The Holstein–Herring surface integral and the ground-state splitting of the two-centre Coulomb problem

1. Premises and conventions

I consider one electron bound to two identical, fixed, singly charged centres, and I want the gap between its lowest even and lowest odd level when the centres are far apart. The electron has mass m and moves in a medium of relative permittivity ε. With q the elementary charge, I measure lengths in units of a* and energies in units of E*, where

a* = 4πε₀εħ²/(mq²),   E* = ħ²/(m a*²).

For m = mₑ and ε = 1 these are the bohr a₀ and the hartree E_h. The letter e denotes the base of natural logarithms.

Centre a sits on the z axis at z = −R/2 and centre b at z = +R/2. I call z = 0 the median plane, z < 0 the near half and z > 0 the far half. The electron is at distance r from a and r_b from b, and μ is the cosine of the angle at a between the direction to the electron and the direction to b. The Hamiltonian is

H = −½∇² + v(r) + v(r_b).   (1)

I omit the repulsion of the centres, since it shifts both levels equally. H commutes with reflection in the median plane. I write ψ_g and ψ_u for its lowest even and lowest odd eigenfunctions, real and normalised, with energies E_g and E_u, and I define

Δ = E_u − E_g,   Ē = (E_g + E_u)/2.

My premises are these.

(P1) The potential v is spherically symmetric and equals −1/r + c/r² outside a core of fixed radius smaller than R/2, with c a constant. The wave functions are regular enough that a shrinking sphere around either centre contributes nothing to Green's theorem. The ion H₂⁺ is the case v = −1/r at all r. A different core gives a one-electron model of an alkali dimer ion or of a singly ionised donor pair.

(P2) The lowest level of a single centre is an isolated, nondegenerate s state φ₀, positive and normalised. Its energy E₀ = −1/(2ν²) defines the effective quantum number ν.

(P3) From section 4 on, R tends to infinity at fixed v. I assume that Δ, and the weight in the far half of the function φ defined below, vanish faster than any power of 1/R. I also assume that ln(φ/φ₀) has an expansion through order 1/R at fixed r/R and μ, that this expansion joins the perturbation series around centre a, and that it may be differentiated and integrated term by term. The large-R result is a formal asymptotic expansion under these assumptions.

2. The splitting as a surface integral

On the median plane the symmetry of the two states requires

ψ_u = 0,   ∂ψ_g/∂z = 0.   (2)

Each state is therefore the ground state of the near half with its own boundary condition, and by the node theorem for ground states neither changes sign there. I choose both positive in the near half and form

φ = (ψ_g + ψ_u)/√2,   φ_m = (ψ_g − ψ_u)/√2.

Both are normalised, because ψ_g and ψ_u are orthogonal. The function φ is concentrated around a, and φ_m is its mirror image.

I multiply the Schrödinger equation for ψ_u by ψ_g, multiply the one for ψ_g by ψ_u, and subtract. The potential cancels and leaves

Δ ψ_g ψ_u = −½ ∇·(ψ_g ∇ψ_u − ψ_u ∇ψ_g).

Next I integrate over the near half with the divergence theorem. Bound states decay at infinity, and the centre contributes nothing by (P1), so the median plane is the remaining boundary. Its outward normal points along +z. With (2),

Δ ∫_near ψ_g ψ_u dV = −½ ∫_plane ψ_g (∂ψ_u/∂z) dS.   (3)

I now express both sides through φ. On the plane, (2) gives φ = ψ_g/√2 and ∂φ/∂z = (∂ψ_u/∂z)/√2, so the right side of (3) is −∫ φ (∂φ/∂z) dS. For the left side I use ψ_g ψ_u = (φ² − φ_m²)/2 and define

w = ∫_far φ² dV.

The integral of φ² over the near half is 1 − w. The integral of φ_m² over the near half is w, by reflection. The left side of (3) is thus Δ(1 − 2w)/2, and I obtain the Holstein–Herring formula

Δ = −2 ∫_plane φ (∂φ/∂z) dS / (1 − 2w).   (4)

This step used no expansion in R. The sign is fixed as well: ψ_u falls from positive values to zero at the plane, so ∂φ/∂z is negative there and Δ is positive. The even state lies lower.

3. The tail of the one-centre function

The median plane is at least R/2 from each centre, so I need φ₀ at large r. Outside the core, the radial function u = √(4π) r φ₀ obeys

u″ = (1/ν² − 2/r + 2c/r²) u.

I insert the decaying form u = A r^ν e^(−r/ν) (1 + a₁/r + …), for which

u″/u = 1/ν² − 2/r + [ν(ν − 1) + 2a₁/ν]/r² + O(1/r³).

The first two terms already agree with the equation, and the third fixes a₁. Hence

φ₀ = [A/√(4π)] r^(ν−1) e^(−r/ν) [1 + a₁/r + O(1/r²)],
a₁ = νc − ν²(ν − 1)/2,   (5)

and the logarithmic derivative is

φ₀′/φ₀ = −1/ν + (ν − 1)/r + O(1/r²).   (6)

The amplitude A is set by normalising φ₀ over all space, core included. For the hydrogen 1s function e^(−r)/√π, I have ν = 1, c = 0, a₁ = 0 and A = 2.

4. What the bare function gives

As a first trial I put φ₀ in place of φ in (4). On the plane, r runs from R/2 to infinity, the area element is dS = 2πr dr, and ∂r/∂z = μ = R/(2r). The product μ dS is therefore πR dr, and the numerator of (4) becomes the integral of a derivative:

Δ_bare = −2πR ∫ φ₀ φ₀′ dr = πR φ₀(R/2)².   (7)

A sphere of radius r around a has area 2πr(r − R/2) in the far half, so the corresponding weight is

w_bare = ∫ φ₀² 2πr (r − R/2) dr,   (8)

again from R/2 to infinity. For the 1s function these integrals are

Δ_bare = R e^(−R),   w_bare = ½ (1 + R/2) e^(−R).

This weight vanishes faster than any power of 1/R, as (P3) requires of w. By (P3) the denominator of (4) contributes nothing to an expansion in powers of 1/R, and I replace it by 1 from here on. For general ν, (5) and (7) give the leading behaviour

Δ_bare ≈ A² 4^(−ν) R^(2ν−1) e^(−R/ν).   (9)

The bare function leaves out the attraction of centre b along the way from a to the plane. I calculate its effect next.

5. The equation for the correction factor

The definition of φ and the two eigenvalue equations give

(H − Ē) φ = −(Δ/2) φ_m.

In the near half, ψ_g and ψ_u are both positive, so |φ_m| ≤ φ. The right side then acts like an additional potential of magnitude at most Δ/2. By (P3) it affects no power of 1/R, and I solve (H − Ē)φ = 0 in the near half.

To find Ē, I treat centre b as a perturbation on centre a. At fixed r, with P_l the Legendre polynomials,

v(r_b) = −1/R + c/R² − rμ/R² + [2crμ − r²P₂(μ)]/R³ + O(1/R⁴).

The terms containing μ and P₂(μ) average to zero in an s state. The leading nonconstant term is of order 1/R², and the level is isolated by (P2), so this term changes the wave function at order 1/R² and the energy at order 1/R⁴. Therefore

Ē = E₀ − 1/R + c/R² + O(1/R⁴),
φ/φ₀ = 1 + O(1/R²) at fixed r.   (10)

Now I write φ = φ₀ e^S and subtract the equation obeyed by φ₀. With Ē from (10), and with ∂/∂r taken at fixed μ, the result through order 1/R³ is

−(φ₀′/φ₀) ∂S/∂r = (1/r_b − 1/R) − c(1/r_b² − 1/R²) + ½∇²S + ½|∇S|².   (11)

The distances that matter in (4) are of order R, so I introduce

s = r/R,   t = r_b/R = √(1 − 2sμ + s²),

and make the WKB expansion allowed by (P3),

S = S₀(s, μ) + S₁(s, μ)/R + o(1/R).

Here o(1/R) stands for terms that vanish faster than 1/R. Each derivative brings a factor 1/R, and I write ∇ₛ for the gradient in the scaled coordinates. Inserting (6) in (11) and collecting the terms in 1/R and in 1/R², I get

(1/ν) ∂S₀/∂s = 1/t − 1,   (12)

(1/ν) ∂S₁/∂s = [(ν − 1)/s] ∂S₀/∂s + ½∇ₛ²S₀ + ½|∇ₛS₀|² − c(1/t² − 1).   (13)

Both are ordinary differential equations along rays from a. By (10), ln(φ/φ₀) has no term of order 1 or 1/R near a, so the initial values are S₀ = S₁ = 0 at s = 0.

6. The leading correction

The integral of 1/t along a ray from 0 to s is ln[(s − μ + t)/(1 − μ)]. To remove the apparent singularity at μ = 1, I use 2sμ = 1 + s² − t², which gives

2s(s − μ + t) = (s + t − 1)(1 + s + t),
2s(1 − μ) = (s + t − 1)(1 − s + t).

The common factor cancels, and the solution of (12) is

S₀ = ν { ln[(1 + s + t)/(1 − s + t)] − s }.   (14)

On the axis between the centres t = 1 − s, so

S₀ = −ν [ln(1 − s) + s],   ∂S₀/∂s = νs/(1 − s).   (15)

At the midpoint, s = 1/2, the slope ∂S₀/∂s equals ν and

e^(S₀) = (2/√e)^ν.   (16)

For hydrogen, φ at the midpoint exceeds the bare function by the factor 2/√e = 1.213 in the limit of large R. The factor does not tend to 1, because in (12) a potential difference of order 1/R is integrated over a distance of order R.

7. The next correction

The term S₁/R changes φ by a relative amount of order 1/R, so I need it for the splitting to that order. Equation (13) contains the Laplacian of S₀. For s < 1 the generating function of the Legendre polynomials is 1/t = Σ s^l P_l(μ), summed from l = 0. Integrating (12) term by term gives

S₀ = ν Σ s^(l+1) P_l(μ)/(l + 1),

summed from l = 1. The Laplacian of s^(l+1) P_l is [(l + 1)(l + 2) − l(l + 1)] s^(l−1) P_l, and the bracket equals 2(l + 1). Hence

∇ₛ²S₀ = (2ν/s)(1/t − 1) = (2/s) ∂S₀/∂s.

The first two terms on the right of (13) now combine into (ν/s) ∂S₀/∂s. On the axis the transverse gradient of S₀ vanishes by axial symmetry, so (15) supplies the whole gradient, and (13) becomes

∂S₁/∂s = ν³ [1/(1 − s) + s²/(2(1 − s)²)] − νc [1/(1 − s)² − 1].

The first bracket equals ½[1/(1 − s)² + 1]. Integrating from s = 0, I find on the axis

S₁ = (ν³/2) [s/(1 − s) + s] − νc [s/(1 − s) − s],

and at the midpoint

S₁ = 3ν³/4 − νc/2.   (17)

8. The integral over the median plane

With the denominator equal to 1, I write (4) as

Δ = 2 ∫_plane φ₀² e^(2S) (−∂ ln φ/∂z) dS   (18)

and set r = R/2 + x. The factor e^(−2x/ν) in φ₀² confines the integral to x of order ν. The squared distance from the axis is r² − R²/4 = Rx + x², which is of order 1/R in the scaled coordinates. A smooth, axially symmetric function of those coordinates therefore differs from its midpoint value by O(1/R) in the contributing region. In terms that already carry a factor 1/R, I may use midpoint values.

I expand the three factors of (18) in turn, each up to o(1/R). The first follows from (5):

φ₀² = (A²/4π) (R/2)^(2ν−2) e^(−R/ν) e^(−2x/ν) {1 + [4(ν − 1)x + 4a₁]/R}.

For the second, I note that t = s on the plane, so (14) reduces to S₀ = ν[ln(1 + 2s) − s]. Its derivative with respect to s along the plane is ν[2/(1 + 2s) − 1], which vanishes at s = 1/2. With s = 1/2 + x/R there is thus no term in x/R, and (16) and (17) give

e^(2S) = (4/e)^ν {1 + (3ν³/2 − νc)/R}.

For the third, ∂ ln φ/∂z is the sum of μφ₀′/φ₀ and ∂S/∂z. I take the former from (6). The latter is ν/R at this order, by the midpoint slope of (15). Since μ = 1 + O(1/R), I can take μ out of both terms:

−∂ ln φ/∂z = (μ/ν) {1 − [2ν(ν − 1) + ν²]/R}.

I multiply the three factors and use μ dS = πR dx. The integral of e^(−2x/ν) from 0 to infinity is ν/2, and the mean of x under this weight is ν/2. The prefactor is

2 (A²/4π) (R/2)^(2ν−2) e^(−R/ν) (4/e)^ν (πR/ν)(ν/2) = A² R^(2ν−1) e^(−R/ν − ν).

The coefficient of 1/R, which I call B, is the sum of the three contributions:

B = [2ν(ν − 1) + 4a₁] + [3ν³/2 − νc] − [2ν(ν − 1) + ν²].

The terms 2ν(ν − 1) cancel. Inserting a₁ from (5), I arrive at the splitting under (P1) to (P3):

Δ = A² R^(2ν−1) e^(−R/ν − ν) [1 + B/R + o(1/R)],
B = ν² − ν³/2 + 3νc.   (19)

To this order the core enters through the two numbers ν and A. Comparison with (9) shows that the bare function underestimates the leading term by the factor (4/e)^ν.

For H₂⁺, with ν = 1, c = 0 and A = 2, equation (19) reads

E_u − E_g = (4/e) R e^(−R) [1 + 1/(2R) + o(1/R)].   (20)

The leading term is 4/e = 1.472 times the bare result R e^(−R). The coefficient 1/2 has two sources: the slope of S₀ at the plane contributes −1, and S₁ contributes +3/2. The function φ₀ e^(S₀) thus gives the correct factor 4/e, while the term 1/(2R) requires S₁ as well.

9. Numerical illustration: a singly ionised donor pair

I take two donors sharing one electron in a model semiconductor with a single isotropic, parabolic conduction band. The assumed parameters are an effective mass m = 0.3 mₑ, a relative permittivity ε = 12 and an effective quantum number ν = 0.9. All the results below belong to this model. The units are

a* = a₀ ε mₑ/m = 2.12 nm,
E* = E_h (m/mₑ)/ε² = 56.7 meV,

and a single donor binds its electron by E*/(2ν²) = 35.0 meV.

To fix A, I let v = −1/r + c/r² hold at all r, with c = ν(ν − 1)/2 = −0.0450, and I require u to behave as r^ν at the origin. Then u = A r^ν e^(−r/ν) solves the radial equation of section 3 with no further terms, and a₁ = 0. This function has no node, so it is the ground state. The contribution of a small sphere to Green's theorem is at most of order r^(2ν−1), which tends to zero because ν > 1/2, so (P1) holds. Setting the integral of u² equal to 1 gives

A² = (2/ν)^(2ν+1)/Γ(2ν + 1) = 5.58,

and the coefficient in (19) becomes B = ν³ − ν²/2 = 0.324.

I place the donors 25 nm apart, so that R = 11.8. The weight (8) of the bare function in the far half is 5.2 × 10⁻⁶. Restoring the energy unit E*, I obtain these splittings:

Bare function, equation (7): 0.00131 meV.
Leading term of (19): 0.00185 meV.
Equation (19) with the term B/R: 0.00190 meV.

The attraction of the second donor multiplies the bare value by (4/e)^ν = 1.42, and the term B/R adds a further 2.7 percent.

Does the bare function become adequate when the donors are moved farther apart? I plot the three splittings, each divided by Δ_bare, against the separation, with m = 0.3 mₑ, ε = 12 and ν = 0.9 held fixed. The contribution of B/R fades as the separation grows, but the ratio from (19) tends to (4/e)^ν = 1.42 instead of 1, so the bare function underestimates the splitting however distant the donors are.

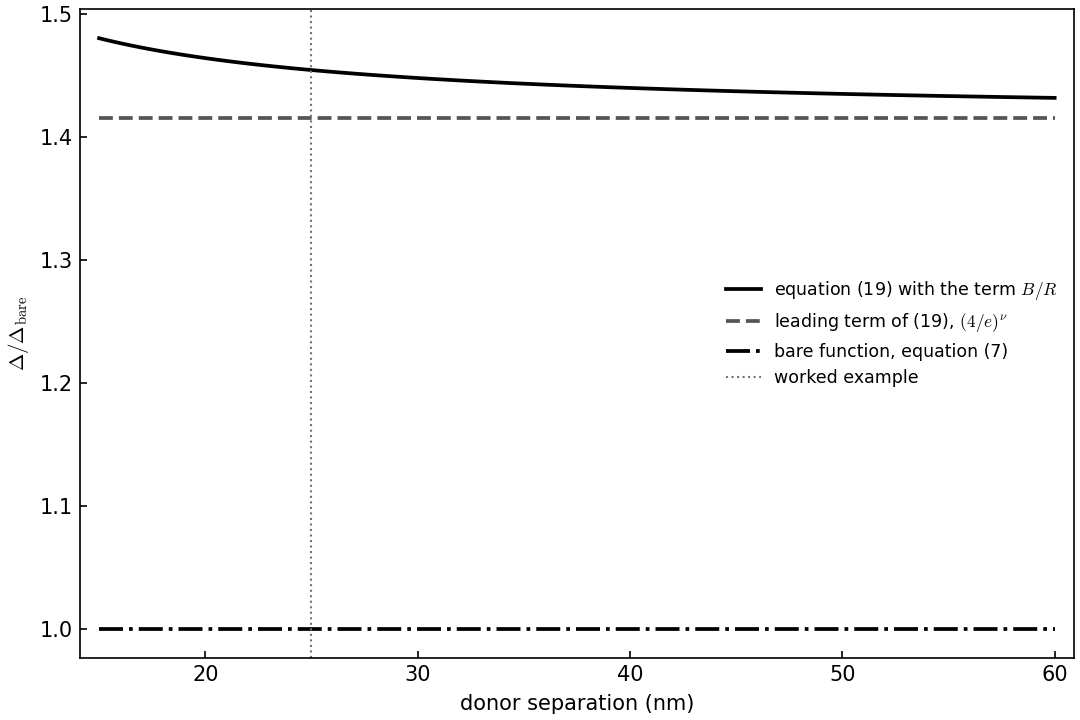

An electron prepared in φ is an equal superposition of ψ_g and ψ_u. Their relative phase reaches π after a time τ = πħ/Δ, with Δ in ordinary energy units, and the state is then φ_m up to an overall phase. With the last value of the splitting, the electron passes from one donor to the other in τ = 1.09 ns.